\textbf{Question.} An SRAM column of 512 rows in a 65 nm array has two bitlines of 150 fF each. During precharge each line is tied to the supply through $R_p$ and to the other line through $R_e$. How long does a difference $D_0$ take to fall to a residue $d$? Which resistor sets that time, and how does it scale with the length of the column?

\bigskip
\textbf{Answer.} Take constant resistances switched on at $t=0$ and an ideal supply $V_{DD}$. Treat each line at first as one node, with capacitance $C$ to ground and none to its partner. Kirchhoff's current law gives
\begin{equation}
C\dot V_{1,2}=\frac{V_{DD}-V_{1,2}}{R_p}+\frac{V_{2,1}-V_{1,2}}{R_e}.
\end{equation}
The difference $D=V_1-V_2$ and the mean deficit $S=V_{DD}-(V_1+V_2)/2$ decouple:
\begin{equation}
C\dot D=-GD,\qquad C\dot S=-\frac{S}{R_p},\qquad G=\frac1{R_p}+\frac2{R_e}.
\end{equation}
The factor 2 arises because the current through $R_e$ lowers one line while raising the other. Hence $D=D_0e^{-t/\tau}$ with $\tau=C/G$, and for $0<d<D_0$
\begin{equation}\label{eq:time}
t_{\rm eq}=\frac{C\ln(D_0/d)}{1/R_p+2/R_e}.
\end{equation}

\textbf{Dimensional analysis.} The six quantities $t_{\rm eq},C,R_p,R_e,D_0,d$ involve three independent dimensions (time, resistance, voltage), so they form three dimensionless groups. Equation~\eqref{eq:time} relates them by
\begin{equation}
\frac{t_{\rm eq}}{R_pC}=\frac{L}{1+r},\qquad r=\frac{2R_p}{R_e},\qquad L=\ln\frac{D_0}{d}.
\end{equation}
Neither $r$ nor $L$ contains $C$, so the lumped time is proportional to $C$, without a crossover.

\textbf{Weak and strong equaliser.} Expanding $1/(1+r)$ as a geometric series gives
\begin{equation}
t_{\rm eq}=\begin{cases}
R_pCL\,[1-r+O(r^2)], & r\ll1,\\[2pt]
\tfrac12R_eCL\,[1-r^{-1}+O(r^{-2})], & r\gg1.
\end{cases}
\end{equation}
The leading terms cross at $r=1$, that is $R_e=2R_p$. There the sensitivities
\begin{equation}
\frac{\partial\ln t_{\rm eq}}{\partial\ln R_p}=\frac1{1+r},\qquad
\frac{\partial\ln t_{\rm eq}}{\partial\ln R_e}=\frac r{1+r}
\end{equation}
are equal. The mean deficit decays from $S_0$ with time constant $R_pC$, whatever $R_e$ is, so
\begin{equation}
S(t_{\rm eq})=S_0\,(d/D_0)^{1/(1+r)}.
\end{equation}
As $r\to\infty$, the lines become equal before their mean has moved towards the supply.

\textbf{Loose and tight residue.} For $\epsilon=1-d/D_0\ll1$, $t_{\rm eq}=\tau[\epsilon+\epsilon^2/2+O(\epsilon^3)]$; the leading term is discharge at the initial current $GD_0$. For small $d$ the growth is logarithmic, each further decade costing $\tau\ln10$. Since $\partial\ln t_{\rm eq}/\partial\ln d=-1/L$, the crossover from strong to weak dependence lies at $d=D_0/e$.

\textbf{Short and long column.} Now spread $C$ and a wire resistance $R_w$ uniformly along each line. Let $x$ be the fractional position, with the open end at $x=0$ and the three resistors at $x=1$. One new group, $\beta=R_wG$, appears:
\begin{equation}
R_wC\,\partial_tD=\partial_x^2D,\qquad
\partial_xD\big|_{0}=0,\qquad
\partial_xD\big|_{1}=-\beta D\big|_{1}.
\end{equation}
The modes $\cos k_nx$ are orthogonal and obey $k_n\tan k_n=\beta$, with $(n-1)\pi<k_n<(n-\tfrac12)\pi$. Projecting a uniform initial difference onto them gives, at the open end,
\begin{equation}
D(0,t)=D_0\sum_{n\ge1}A_ne^{-k_n^2t/(R_wC)},\qquad
A_n=\frac{2\sin k_n}{k_n+\sin k_n\cos k_n}.
\end{equation}
Keeping the first mode yields
\begin{equation}
t_{\rm far}=\tau_1\ln\frac{A_1D_0}{d},\qquad \tau_1=\frac{R_wC}{k_1^2}.
\end{equation}
For $n\ge2$, $|A_n|<2/\pi$. The omitted terms therefore total less than $(2/\pi)D_0\,q/(1-q)$, where $q=e^{-\pi^2t/(R_wC)}$; the formula for $t_{\rm far}$ requires this bound to be small against $d$.

For small $\beta$, inverting $\beta=k_1^2+k_1^4/3+2k_1^6/15+\dots$ gives $k_1^2=\beta-\beta^2/3+4\beta^3/45+\dots$ and $A_1=1+\beta/6+O(\beta^2)$. For large $\beta$, setting $k_1=\pi/2-\eta$ gives $\eta\simeq\pi/(2\beta)$. Thus
\begin{equation}
\tau_1=\begin{cases}
\dfrac CG\left[1+\dfrac\beta3+\dfrac{\beta^2}{45}+O(\beta^3)\right], & \beta\ll1,\\[10pt]
\dfrac{4R_wC}{\pi^2}\left[1+\dfrac2\beta+O(\beta^{-2})\right], & \beta\gg1.
\end{cases}
\end{equation}
The first correction puts $R_w/3$ in series with $1/G$. Because $k_1<\pi/2$, no choice of resistors brings $\tau_1$ below $4R_wC/\pi^2$. The leading terms cross at $\beta=\pi^2/4$. With $G$ fixed and both $C$ and $R_w=\rho N$ proportional to the row count $N$, $\tau_1$ changes from growing as $N$ to growing as $N^2$ around
\begin{equation}
N_\times=\frac{\pi^2}{4\rho G}.
\end{equation}

\textbf{Numbers.} For a model of your column assume $R_p=2000\,\Omega$, $R_e=1000\,\Omega$, $\rho=0.5\,\Omega$ per row, $V_{DD}=1$ V and $d=5$ mV. Let a write leave one line at ground and the other at the supply, so $D_0=V_{DD}=2S_0$.

The lumped model has $r=4$, on the equaliser's side of the crossover, with $\tau=60$ ps and $t_{\rm eq}=318$ ps. Halving $R_e$ gives 177 ps, whereas halving $R_p$ gives 265 ps. An assumed read swing of 100 mV needs 180 ps with the original resistors. After the write, the mean deficit at $t_{\rm eq}$ is still 173 mV; it reaches $d$ at $R_pC\ln(S_0/d)=1.38$ ns.

The wire adds $R_w=256\,\Omega$, so $\beta=0.640$, $k_1=0.724$ and $A_1=1.09$. Then $\tau_1=73.3$ ps, against 72.8 ps from $\tau(1+\beta/3)$ and a floor of 15.6 ps. The open end equalises at $t_{\rm far}=394$ ps, where $\ln q=-101$ puts the omitted modes below a millionth of $d$. The column is shorter than $N_\times=1974$ rows, yet its wire already lengthens the equalisation time by a factor of 1.24.

The slope of $\tau_1$ against $N$ on logarithmic axes steepens from 1 to 2 around $N_\times$, where the lumped time $C/G$ crosses the wire floor $4R_wC/\pi^2$. The curves keep $R_p=2000\,\Omega$ and $R_e=1000\,\Omega$ fixed, while each row adds 0.293 fF and 0.5 $\Omega$ to each line. The bend is broad and $\tau_1$ lies above both limits throughout, so at 512 rows it already exceeds $C/G$ by a factor of 1.22.

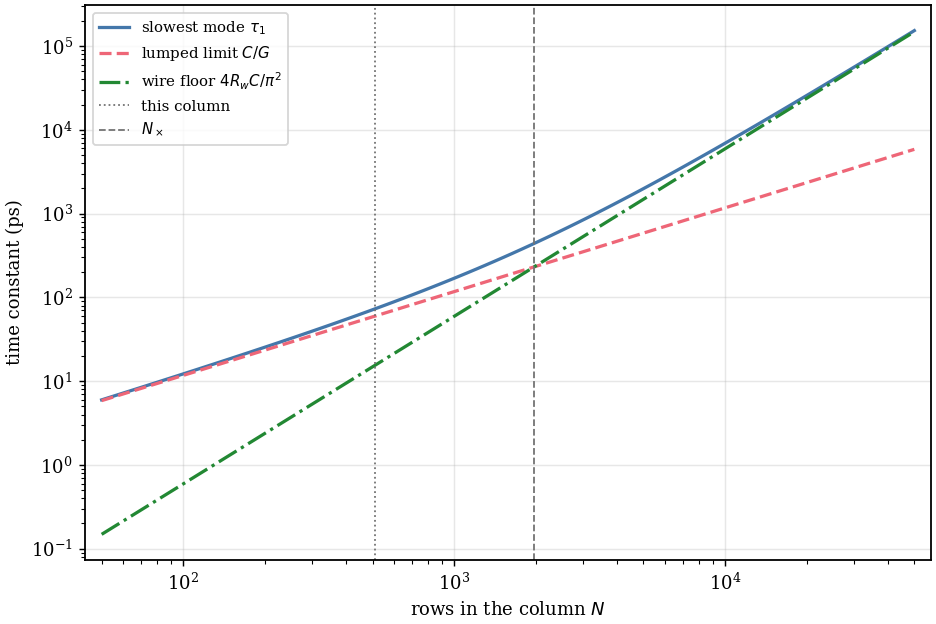

